# Thermal resistance of a silicon-on-insulator transistor with lateral spreading in the film

**Student:** A transistor of width $W$ sits in a silicon film of thickness $t_s$ and thermal conductivity $k_s$. Under the film lies a buried insulator of thickness $t_b$ and conductivity $k_b$. The thermal resistance and the decay length of the temperature along the film are supposed to be

$$R=\frac{1}{2W}\sqrt{\frac{t_b}{k_b k_s t_s}},\qquad \lambda=\sqrt{\frac{k_s t_s t_b}{k_b}} .$$

I object on two counts. The resistance of a slab is proportional to its thickness, yet $t_b$ stands under a square root. And the length of the heated region does not appear at all.

**Lecturer:** Both features arise because the heat travels along the film before it crosses the buried layer. We will state the premises, derive the two formulas, and then bound the error that the simplifications cause in the resistance.

## The premises

**Lecturer:** Five premises define the conduction problem.

1. **Geometry.** The coordinate $x$ runs along the film, which is unbounded in both directions. The coordinate $y$ runs across the width, and both layers occupy $0<y<W$. The coordinate $z$ points downward from the top surface. The film occupies $0<z<t_s$ and the buried layer $t_s<z<t_s+t_b$.
2. **Conduction.** The state is steady. The heat flux obeys Fourier's law, $-k\nabla T$, with a constant, isotropic conductivity $k$ in each layer.
3. **Outer boundaries.** The top surface and the side faces $y=0$ and $y=W$ are insulated, so no heat leaves through a gate or through contacts. The substrate is an ideal sink that holds the bottom of the buried layer at $T_0$. The temperature rise $\theta=T-T_0$ tends to zero as $|x|\to\infty$.
4. **Interface.** Temperature and normal heat flux are continuous at $z=t_s$.
5. **Source.** The transistor releases a power $P$ at $x=0$, spread evenly over the width $W$ and the film thickness $t_s$. Seen from above, this source is a line of length $W$. Its power per unit volume is $P\,\delta(x)/(Wt_s)$ in the film, where $\delta$ is the Dirac delta function.

**Student:** The temperature can vary over that source from top to bottom. Which temperature goes into the resistance?

**Lecturer:** The mean over the film thickness. We define

$$\bar\theta(x)=\frac{1}{t_s}\int_0^{t_s}\theta(x,z)\,dz ,$$

and the thermal resistance is $\bar\theta(0)/P$.

Neither the source nor the boundary conditions depend on $y$, and the side faces are insulated, so $\theta$ is a function of $x$ and $z$. In a steady state the divergence of the flux equals the power released per unit volume. With Fourier's law this gives

$$k_s\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}\right)=-\frac{P}{Wt_s}\,\delta(x)\quad\text{in the film},\tag{1}$$

$$k_b\left(\frac{\partial^2\theta}{\partial x^2}+\frac{\partial^2\theta}{\partial z^2}\right)=0\quad\text{in the buried layer}.\tag{2}$$

## An equation for the film

**Student:** Those are partial differential equations in two regions. How do you get a single decay length out of them?

**Lecturer:** First integrate (1) over the film thickness. The $x$ derivative gives $k_st_s\bar\theta''$, where a prime means $d/dx$. The $z$ derivative gives the difference of $k_s\,\partial\theta/\partial z$ between the bottom and the top of the film. At the top it vanishes by premise 3. At the bottom it equals $-j(x)$, where $j$ is the downward heat flux into the buried layer. Hence

$$k_st_s\,\bar\theta''(x)-j(x)=-\frac{P}{W}\,\delta(x).\tag{3}$$

This is the energy balance of a strip of film: the heat released in the strip either flows away along the film or passes downward.

**Student:** It is one equation for two unknown functions, $\bar\theta$ and $j$.

**Lecturer:** We close it with two further premises, which define the thin-film model.

- **A.** The temperature at the bottom of the film equals the mean over its thickness: $\theta(x,t_s)=\bar\theta(x)$.
- **B.** The buried layer conducts vertically and carries no heat along $x$, so the $x$ derivative in (2) is dropped.

By B, equation (2) becomes $\partial^2\theta/\partial z^2=0$, and $\theta$ is linear in $z$ within the buried layer. It is zero at the bottom by premise 3. At the top it equals $\bar\theta$, by A and premise 4. Therefore

$$\theta(x,z)=\bar\theta(x)\,\frac{t_s+t_b-z}{t_b},\qquad j(x)=-k_b\frac{\partial\theta}{\partial z}=\frac{k_b}{t_b}\,\bar\theta(x).\tag{4}$$

**Student:** Premise 2 says that the buried layer is isotropic, and premise B forbids it to conduct sideways. You have changed the problem.

**Lecturer:** I have, so the two problems get separate symbols. Let $R$ be the resistance of the thin-film model, and $R_{2\mathrm D}$ the resistance that follows from premises 1 to 5 without A and B. We will calculate both. For the first, insert (4) into (3):

$$k_st_s\,\bar\theta''-\frac{k_b}{t_b}\,\bar\theta=-\frac{P}{W}\,\delta(x).\tag{5}$$

The coefficient $k_st_s$ is the lateral sheet conductance of the film, in W/K. The coefficient $k_b/t_b$ is the vertical conductance of the buried layer per unit area, in W/(m² K). Their ratio is the square of a length,

$$\lambda^2=\frac{k_st_s}{k_b/t_b}=\frac{k_st_st_b}{k_b}.\tag{6}$$

## The solution

**Lecturer:** Away from the source, (5) reads $\bar\theta''=\bar\theta/\lambda^2$. Its solutions are combinations of $e^{x/\lambda}$ and $e^{-x/\lambda}$. Premise 3 removes the growing exponential on each side. The two remaining pieces must meet at $x=0$, because a jump in $\bar\theta$ would put the derivative of a delta function into $\bar\theta''$, and no other term in (5) could balance it. Thus

$$\bar\theta(x)=\theta_0\,e^{-|x|/\lambda},\tag{7}$$

which identifies $\lambda$ as the decay length.

**Student:** That function has a kink at the origin. How can it solve a second-order equation there?

**Lecturer:** The kink produces the delta function, and its size fixes $\theta_0$. Integrate (5) from $x=-\eta$ to $x=\eta$ and let $\eta\to0$. The integral of the term in $\bar\theta$ tends to zero, since $\bar\theta$ is bounded. What remains is

$$k_st_s\left[\bar\theta'(0^+)-\bar\theta'(0^-)\right]=-\frac{P}{W}.$$

From (7), the slopes are $\bar\theta'(0^+)=-\theta_0/\lambda$ and $\bar\theta'(0^-)=+\theta_0/\lambda$. So

$$\frac{2k_st_s\,\theta_0}{\lambda}=\frac{P}{W}.$$

The factor 2 expresses that each half of the film carries away $P/2$. Divide $\theta_0$ by $P$ and use (6):

$$\boxed{\,R=\frac{\lambda}{2Wk_st_s}=\frac{1}{2W}\sqrt{\frac{t_b}{k_bk_st_s}},\qquad \lambda=\sqrt{\frac{k_st_st_b}{k_b}}\,}\tag{8}$$

**Student:** You fixed the amplitude from the heat that enters the film. All of that heat has to reach the sink. Does it?

**Lecturer:** Add up the downward flux (4) over the region $|x|<X$:

$$W\int_{-X}^{X}j\,dx=\frac{2Wk_b\lambda\,\theta_0}{t_b}\left(1-e^{-X/\lambda}\right).$$

With $\theta_0=P\lambda/(2Wk_st_s)$, the prefactor is $Pk_b\lambda^2/(k_st_st_b)$, which equals $P$ by (6). Therefore

$$W\int_{-X}^{X}j\,dx=P\left(1-e^{-X/\lambda}\right).\tag{9}$$

As $X\to\infty$ the whole power is recovered. A share of 63.2 % passes downward within one decay length of the source, and 95.0 % within three.

## Why a square root

**Student:** The algebra holds, but my first objection stands. If I double the thickness of the insulator, the heat has twice as far to go through it.

**Lecturer:** It also crosses a larger area. Use (6) to write (8) in two ways:

$$R=\frac12\,\frac{\lambda}{k_s\,(Wt_s)}=\frac{t_b}{k_b\,(2\lambda W)}.\tag{10}$$

The first form is the resistance of two silicon bars in parallel, each of length $\lambda$ and cross-section $Wt_s$. The second form is your slab resistance, for a slab of thickness $t_b$ and area $2\lambda W$. Doubling $t_b$ doubles the numerator, but it also multiplies $\lambda$, and with it the area, by $\sqrt2$. The resistance therefore grows by the factor $\sqrt2$.

**Student:** Then a buried layer of higher conductivity gains me less than the ratio of the conductivities.

**Lecturer:** Yes. Multiplying $k_b$ by four halves $\lambda$ and halves $R$. Multiplying the sheet conductance $k_st_s$ by four also halves $R$, but it doubles $\lambda$. At equal power the two changes give the same temperature at the source. The first narrows the heated region of the film, and the second widens it.

## A source of finite length

**Student:** Now my second objection. If the power is released over a length $L$, the area under the source is $WL$, and I would write the resistance as $t_b/(k_bWL)$. That diverges as $L\to0$, while your result is finite.

**Lecturer:** Both expressions are limits of one formula. Keep the thin-film model, but spread $P$ evenly over $|x|<L/2$. Equation (5) is linear, and its coefficients do not depend on $x$, so we can superpose shifted copies of (7). The element $d\xi$ at position $\xi$ releases the power $P\,d\xi/L$. It raises the temperature at the centre by $(P\,d\xi/L)\,R\,e^{-|\xi|/\lambda}$. The rise at the centre per unit total power is then

$$R_L=\frac{R}{L}\int_{-L/2}^{L/2}e^{-|\xi|/\lambda}\,d\xi=R\,\frac{2\lambda}{L}\left(1-e^{-L/(2\lambda)}\right).\tag{11}$$

By (10), $2\lambda R=t_b/(k_bW)$, so the same result reads

$$R_L=\frac{t_b}{k_bWL}\left(1-e^{-L/(2\lambda)}\right).$$

For $L\gg\lambda$ the bracket tends to 1, and your expression follows. For a short source, use $a-a^2/2\le1-e^{-a}\le a$, which holds for $a\ge0$ by Taylor's theorem. With $a=L/(2\lambda)$, equation (11) gives

$$1-\frac{L}{4\lambda}\le\frac{R_L}{R}\le1 .\tag{12}$$

The length of the source thus drops out when $L\ll\lambda$, and the relative correction is at most $L/(4\lambda)$.

## Removing premises A and B

**Student:** That leaves A and B. Heat cannot move downward in the film without a vertical gradient, and I want to use aluminium nitride as the buried layer without presuming that it conducts poorly. How far is $R$ from $R_{2\mathrm D}$?

**Lecturer:** Return to the line source and solve (1) and (2) as they stand. Define the Fourier transform along the film,

$$\hat\theta(q,z)=\int_{-\infty}^{\infty}\theta(x,z)\,e^{-iqx}\,dx .$$

Since $\theta$ is even in $x$, its transform is even in the wavenumber $q$, and we may take $q>0$. The transform replaces $\partial^2/\partial x^2$ by $-q^2$ and $\delta(x)$ by 1.

In the buried layer, (2) becomes $\partial^2\hat\theta/\partial z^2=q^2\hat\theta$. The solution that vanishes at the sink is proportional to $\sinh[q(t_s+t_b-z)]$. At $z=t_s$, the ratio of the downward flux $-k_b\,\partial\hat\theta/\partial z$ to the temperature $\hat\theta$ is therefore

$$H(q)=k_b\,q\coth(qt_b).\tag{13}$$

In the film, (1) becomes

$$k_s\left(\frac{\partial^2\hat\theta}{\partial z^2}-q^2\hat\theta\right)=-\frac{P}{Wt_s}.$$

The constant $P/(Wk_st_sq^2)$ is a particular solution. Of the homogeneous solutions, the insulated top admits $\cosh(qz)$ and excludes $\sinh(qz)$. Hence

$$\hat\theta=\frac{P}{Wk_st_sq^2}\left[1-C\cosh(qz)\right],$$

with a coefficient $C$ that depends on $q$. Premise 4 requires $-k_s\,\partial\hat\theta/\partial z=H\hat\theta$ at $z=t_s$. This reads $k_sqC\sinh(qt_s)=H\left[1-C\cosh(qt_s)\right]$, so

$$C=\frac{H}{k_sq\sinh(qt_s)+H\cosh(qt_s)} .$$

**Student:** And the resistance needs the mean over the film thickness.

**Lecturer:** The mean of $\cosh(qz)$ over the film is $\sinh(qt_s)/(qt_s)$. Write the mean of $\hat\theta$ as $(P/W)\,G(q)$, so that

$$G(q)=\frac{1}{k_st_sq^2}\left[1-\frac{C\sinh(qt_s)}{qt_s}\right].$$

Define $D(q)$ by $1+D=qt_s/[C\sinh(qt_s)]$. Inserting $C$ and (13) gives

$$D(q)=\left[qt_s\coth(qt_s)-1\right]+\frac{k_s}{k_b}\,qt_s\tanh(qt_b),\qquad G(q)=\frac{1}{k_st_sq^2}\,\frac{D}{1+D}.\tag{14}$$

The inverse transform at $x=0$ is $1/(2\pi)$ times the integral over all $q$. The integrand is even, and so

$$R_{2\mathrm D}=\frac{1}{\pi Wk_st_s}\int_0^\infty\frac{D}{1+D}\,\frac{dq}{q^2}.\tag{15}$$

**Student:** I do not see (8) in that.

**Lecturer:** Drop the square bracket in $D$ and replace $\tanh(qt_b)$ by $qt_b$. Then $D=q^2\lambda^2$, and the integrand becomes $\lambda^2/(1+q^2\lambda^2)$. For any positive length $\ell$,

$$\int_0^\infty\frac{dq}{1+q^2\ell^2}=\frac{\pi}{2\ell}.\tag{16}$$

With $\ell=\lambda$, equation (15) returns $\lambda/(2Wk_st_s)$, which is $R$.

**Student:** You dropped one term of $D$ and changed the other, inside an integral that runs to infinity. I want a bound that covers every $q$.

**Lecturer:** It comes from the inequalities

$$1\le u\coth u\le1+\frac{u^2}{3}\qquad(u>0).\tag{17}$$

For the left one, let $f(u)=u\cosh u-\sinh u$. It vanishes at $u=0$, and its derivative $u\sinh u$ is positive, so $f>0$. For the right one, take $(1+u^2/3)\sinh u-u\cosh u$. It too vanishes at $u=0$, and its derivative is $uf(u)/3$, which is positive. Dividing each of these two positive functions by $\sinh u$ proves (17). Taking reciprocals in (17) and multiplying by $u$ also gives

$$\frac{u}{1+u^2/3}\le\tanh u\le u .$$

Apply (17) to the first term of $D$ and the bounds on $\tanh$ to the second. Since $(k_s/k_b)\,t_st_b=\lambda^2$,

$$\frac{q^2\lambda^2}{1+q^2t_b^2/3}\le D\le q^2\left(\lambda^2+\frac{t_s^2}{3}\right).$$

The function $D/(1+D)$ increases with $D$ for $D\ge0$. The integrand of (15) therefore obeys

$$\frac{\lambda^2}{1+q^2(\lambda^2+t_b^2/3)}\le\frac{1}{q^2}\,\frac{D}{1+D}\le\frac{\lambda^2+t_s^2/3}{1+q^2(\lambda^2+t_s^2/3)} .$$

Integrate both outer expressions with (16), multiply by the prefactor of (15), and divide by $R$:

$$\boxed{\,\frac{1}{\sqrt{1+\varepsilon_b/3}}\le\frac{R_{2\mathrm D}}{R}\le\sqrt{1+\varepsilon_s/3}\,}\tag{18}$$

where

$$\varepsilon_s=\frac{t_s^2}{\lambda^2}=\frac{t_s/k_s}{t_b/k_b},\qquad \varepsilon_b=\frac{t_b^2}{\lambda^2}=\frac{k_bt_b}{k_st_s}.\tag{19}$$

**Student:** So there are two separate conditions.

**Lecturer:** There are. The number $\varepsilon_s$ is the vertical resistance of the film divided by that of the buried layer, and it measures what premise A leaves out. The number $\varepsilon_b$ is the lateral conductance of the buried layer divided by that of the film, and it measures what premise B leaves out. When both tend to zero, (18) forces $R_{2\mathrm D}/R$ to 1. Under premises 1 to 5, the resistance thus lies between the two multiples of $R$ given by (18), and these close in on $R$ when both layers are thin compared with $\lambda$.

The product of the two numbers is $\varepsilon_s\varepsilon_b=(k_b/k_s)^2$. For both to be small, $k_b$ must be small compared with $k_s$, whatever the thicknesses. For your nitride layer we should therefore evaluate (18) along with (8).

## Numerical illustration

**Student:** Then take a silicon film 0.5 µm thick on a buried aluminium nitride layer 1 µm thick. The transistor is 10 µm wide and dissipates 20 mW.

**Lecturer:** For the film we take the compiled thermal conductivity of bulk silicon, 130 W/(m K) (Ioffe Institute), and we assume that it applies to the film. For the aluminium nitride layer we take an assumed conductivity of 20 W/(m K). The results belong to the model with these assumptions and with the ideal sink of premise 3.

The sheet conductance $k_st_s$ is 0.0650 mW/K, and the vertical conductance $k_b/t_b$ is 2.00 × 10⁷ W/(m² K). By (8), the decay length is 1.80 µm and the thermal resistance is 1.39 K/mW. The film at the source is then 27.7 K warmer than the substrate.

**Student:** And if the power is released over a length of 0.2 µm instead of on a line?

**Lecturer:** Equation (11) gives 1.35 K/mW at the centre. That is 2.7 % below the line value, in agreement with (12). Your slab expression $t_b/(k_bWL)$ gives 25 K/mW, which is 18.5 times as large, because it leaves out the spreading along the film.

**Student:** And what do premises A and B cost for the line source?

**Lecturer:** From (19), $\varepsilon_s$ is 0.0769 and $\varepsilon_b$ is 0.308. By (18), the ratio $R_{2\mathrm D}/R$ lies between 0.952 and 1.013. Numerical integration of (15) gives the ratio 0.976, so that $R_{2\mathrm D}$ is 1.35 K/mW. With conduction in both directions in both layers, the mean temperature rise at the source is 27.1 K, which is 2.4 % below the 27.7 K of the thin-film formula.

The bounds (18) hold for any thickness of the buried layer, so we plot them with the ratio $R_{2\mathrm D}/R$ from (15) against $t_b$, keeping $t_s$ at 0.5 µm, $k_s$ at 130 W/(m K) and $k_b$ at 20 W/(m K). For a thin buried layer $\varepsilon_s$ dominates, and the true resistance exceeds $R$; for a thick one $\varepsilon_b$ dominates, and it falls below $R$. Your layer of 1 µm lies in the range between, where the two bounds are close together and the thin-film formula is accurate.

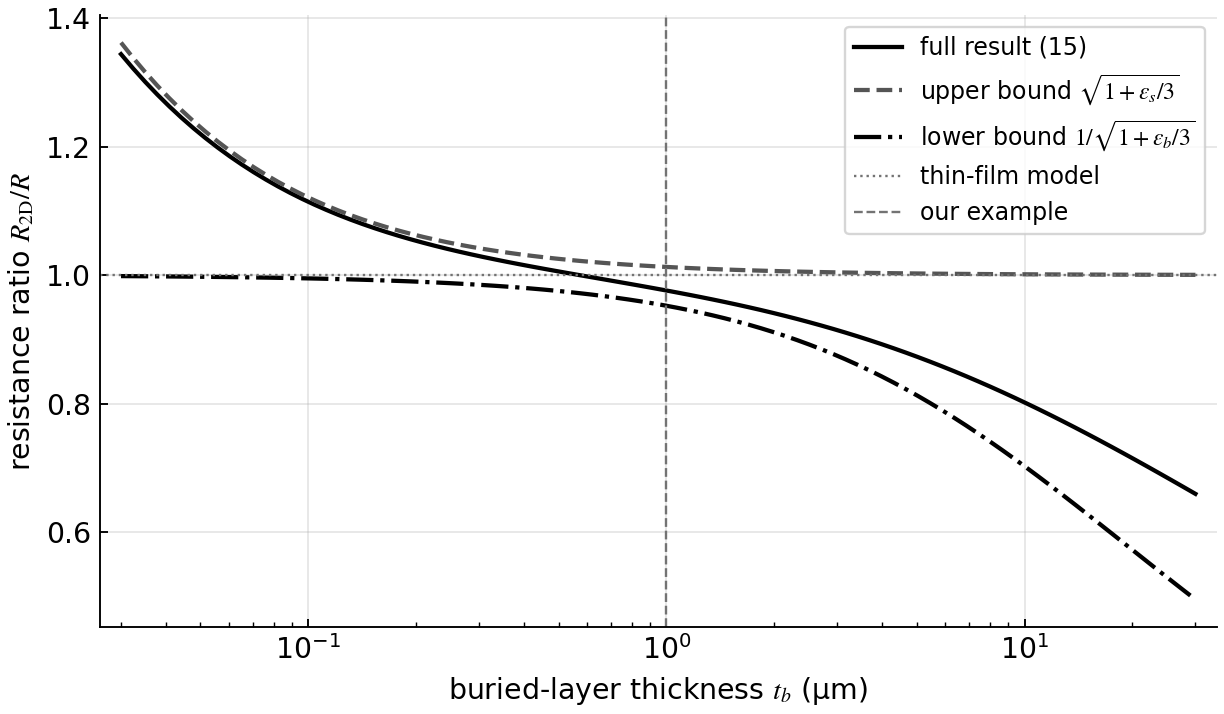

